Ge segregation into a Si cap: one atom on two sites

In the dilute two-state exchange model, the fraction of the surface Ge that is carried into each new surface layer of a growing Si cap is

R = [P₁/(P₁+P₂)] [1 − exp(−(P₁+P₂)τ)].   (1)

Here P₁ is the rate at which a subsurface Ge atom exchanges upward with Si, P₂ is the rate of the downward exchange, and τ is the time to grow one monolayer. This page derives (1) for one Ge atom on two sites, evaluates it for a model cap, and compares it with the rate equation for whole layers.

Premises

1. The cap grows layer by layer at a constant rate v. With monolayer thickness d, the monolayer time is τ = d/v. Each monolayer arrives complete at one instant and consists of pure Si. The precursor gas enters the model through τ.

2. Exchange takes place between the surface layer and the layer directly below it. A layer is frozen once two layers cover it. No Ge desorbs.

3. Exchanges are random events without memory, with constant rates

P₁ = ν exp(−E₁/k_BT),   P₂ = ν exp(−E₂/k_BT).   (2)

Here ν is a common attempt frequency, T is the temperature and k_B is Boltzmann's constant. We take the barriers to satisfy ΔE = E₂ − E₁ > 0. The Ge atom then has an energy lower by ΔE at the surface, and P₁ > P₂.

The two-site model

Take one subsurface site and the surface site above it, occupied by one Ge atom and one Si atom. The pair has two states: Ge below, with probability q, and Ge on top, with probability p = 1 − q. By premise 3,

dq/dt = −P₁q + P₂p,
dp/dt = P₁q − P₂p.   (3)

Set t = 0 at the instant when a new Si layer covers a Ge atom that was at the surface. The initial state is then q = 1, p = 0.

Write (3) as a matrix M acting on the column vector (q, p). The first row of M is (−P₁, P₂) and the second is (P₁, −P₂). With Γ = P₁ + P₂, multiplication gives M² = −ΓM. Every higher power of M is therefore a multiple of M, and the exponential series sums to

exp(Mt) = I + M [1 − exp(−Γt)]/Γ,

where I is the unit matrix. Applied to the initial state (1, 0), this gives

p(t) = (P₁/Γ) [1 − exp(−Γt)].   (4)

At t = τ the next layer arrives. If the Ge atom is in the lower site, it is frozen there. If it is in the upper site, it takes part in the next round of exchange. The probability of being carried on is thus R = p(τ), which is (1). It includes any number of up and down exchanges within the interval.

The first factor of (1) is the stationary solution of (3),

R_eq = P₁/Γ = 1/[1 + exp(−ΔE/k_BT)].

The second factor is the fraction of the approach to that state which is completed in the time τ. Its exponent contains the sum of the rates because the eigenvalues of M are 0 and −Γ. For Γτ → 0, R/(P₁τ) tends to 1, so the upward barrier controls the result. For Γτ → ∞, R tends to R_eq, which depends on the barriers through their difference ΔE.

From one step to a profile

Number the starting surface layer 0 and the cap layers 1, 2, 3 and so on. Each new layer returns a surviving atom to the state q = 1, so every round has the same probability R. To end in layer n, the atom must be carried n times and then left behind once. In an unlimited cap this has probability

wₙ = (1 − R) Rⁿ,   n = 0, 1, 2, …   (5)

The geometric series gives Σwₙ = 1 and a mean rise of R/(1 − R) layers. At height z = nd the profile is proportional to exp(−z/λ), with decay length

λ = d/ln(1/R).   (6)

It falls by a factor of ten over a distance λ ln 10.

Numbers for a model cap

Consider a Si cap grown from disilane at 500 °C (773 K) and v = 10 nm/min. We assume the model parameters d = 0.14 nm, ν = 10¹³ s⁻¹, E₁ = 1.9 eV and E₂ = 2.1 eV. All results below belong to this model system.

The monolayer time is τ = 0.840 s. Equation (2) gives P₁ = 4.12 s⁻¹ and P₂ = 0.205 s⁻¹, so Γτ = 3.63. The two factors of (1) are R_eq = 0.9527 and 1 − exp(−Γτ) = 0.9735, and their product is

R = 0.9275.

Each step leaves behind 7.25 % of the Ge that entered it. The mean rise is 12.8 layers, the decay length is λ = 1.86 nm, and the profile falls by a factor of ten in 4.28 nm.

Since dR/dτ = P₁ exp(−Γτ) is positive, faster growth at fixed temperature shortens the tail. By (6), halving λ requires replacing R by R². Solving (1) for the new monolayer time gives τ′ = −ln(1 − R²/R_eq)/Γ = 0.539 s, which corresponds to a growth rate of 15.6 nm/min.

Changing the temperature with v and the model parameters held fixed gives:

T (°C) | Γτ | R_eq | R | λ (nm)
400 | 0.0516 | 0.969 | 0.0488 | 0.0463
450 | 0.501 | 0.961 | 0.379 | 0.144
500 | 3.63 | 0.953 | 0.927 | 1.86
550 | 20.7 | 0.944 | 0.944 | 2.42
600 | 97.0 | 0.935 | 0.935 | 2.07

In the first two rows Γτ is below 1, and the atom is covered before its distribution has relaxed. In the last two rows R agrees with R_eq to the printed digits, and R_eq decreases with temperature. R and λ pass through a maximum between 500 °C and 600 °C.

The decay length from (1) and (6) is compared in the figure with its equilibrium limit d/ln(1/R_eq), as a function of temperature for v = 1, 10 and 100 nm/min with d, ν, E₁ and E₂ held fixed. At low temperature λ lies far below the limit and rises with T; it then peaks and joins the falling equilibrium curve, which does not depend on v. Faster growth moves the maximum to a higher temperature and lowers it, but shortens the tail appreciably only where the exchange has not yet relaxed within τ.

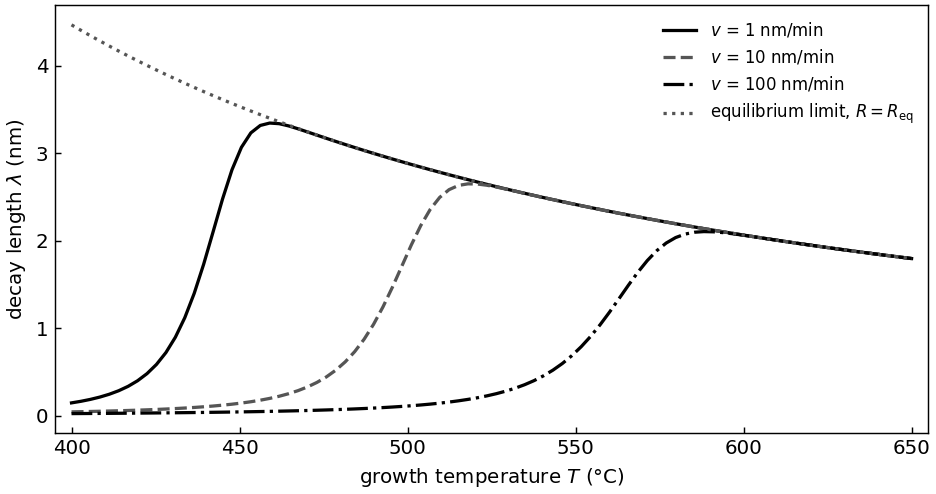

Comparison with whole layers

The general statement concerns the Ge fractions u of the subsurface layer and s of the surface layer. Keep premises 1 to 3 and add that each layer stays randomly mixed, so that the occupations of the two partner sites are independent. An exchange that moves Ge needs Ge on one site and Si on the other, hence

ds/dt = P₁u(1 − s) − P₂s(1 − u).

The sum θ = u + s is constant during one interval and equals the Ge fraction of the surface layer just covered. The share of this Ge that is on top, f = s/θ, obeys

df/dt = P₁ − Γf − a f(1 − f),   a = (P₁ − P₂)θ,   f(0) = 0.   (7)

The two-site equation (3) reads dp/dt = P₁ − Γp. It is (7) without the last term, which vanishes in the dilute limit θ → 0.

Separating variables in (7) gives, with g = √[(Γ + a)² − 4aP₁],

f(t) = 2P₁[1 − exp(−gt)] / [(Γ + a + g) − (Γ + a − g) exp(−gt)].   (8)

At a = 0 we have g = Γ, and (8) becomes (4). The fraction f(τ) carried by a dilute layer thus equals the probability R for the single atom.

To bound the difference at finite θ, put δ = p − f. Subtracting the two equations gives dδ/dt = −Γδ + a f(1 − f) with δ(0) = 0, so

R − f(τ) = a ∫ exp(−Γ(τ − t)) f(1 − f) dt,

with the integral taken from 0 to τ. The right side of (7) is positive at f = 0 and negative at f = 1, so f stays between these values and 0 ≤ f(1 − f) ≤ 1/4. Inserting these limits and dividing by R gives

0 ≤ [R − f(τ)]/R ≤ θ(P₁ − P₂)/(4P₁) < θ/4.   (9)

For the model cap at 500 °C, where R = 0.9275, equations (8) and (9) give:

θ | f(τ) | [R − f(τ)]/R (%) | upper bound θ(P₁ − P₂)/(4P₁) (%)
0.01 | 0.9265 | 0.10 | 0.24
0.1 | 0.9173 | 1.1 | 2.4
0.3 | 0.8919 | 3.8 | 7.1

Under premises 1 to 3, equation (1) therefore holds for the two-site model at every value of Γτ. For randomly mixed layers it is the limit θ → 0, and at finite θ it exceeds the fraction carried in one step by less than Rθ/4.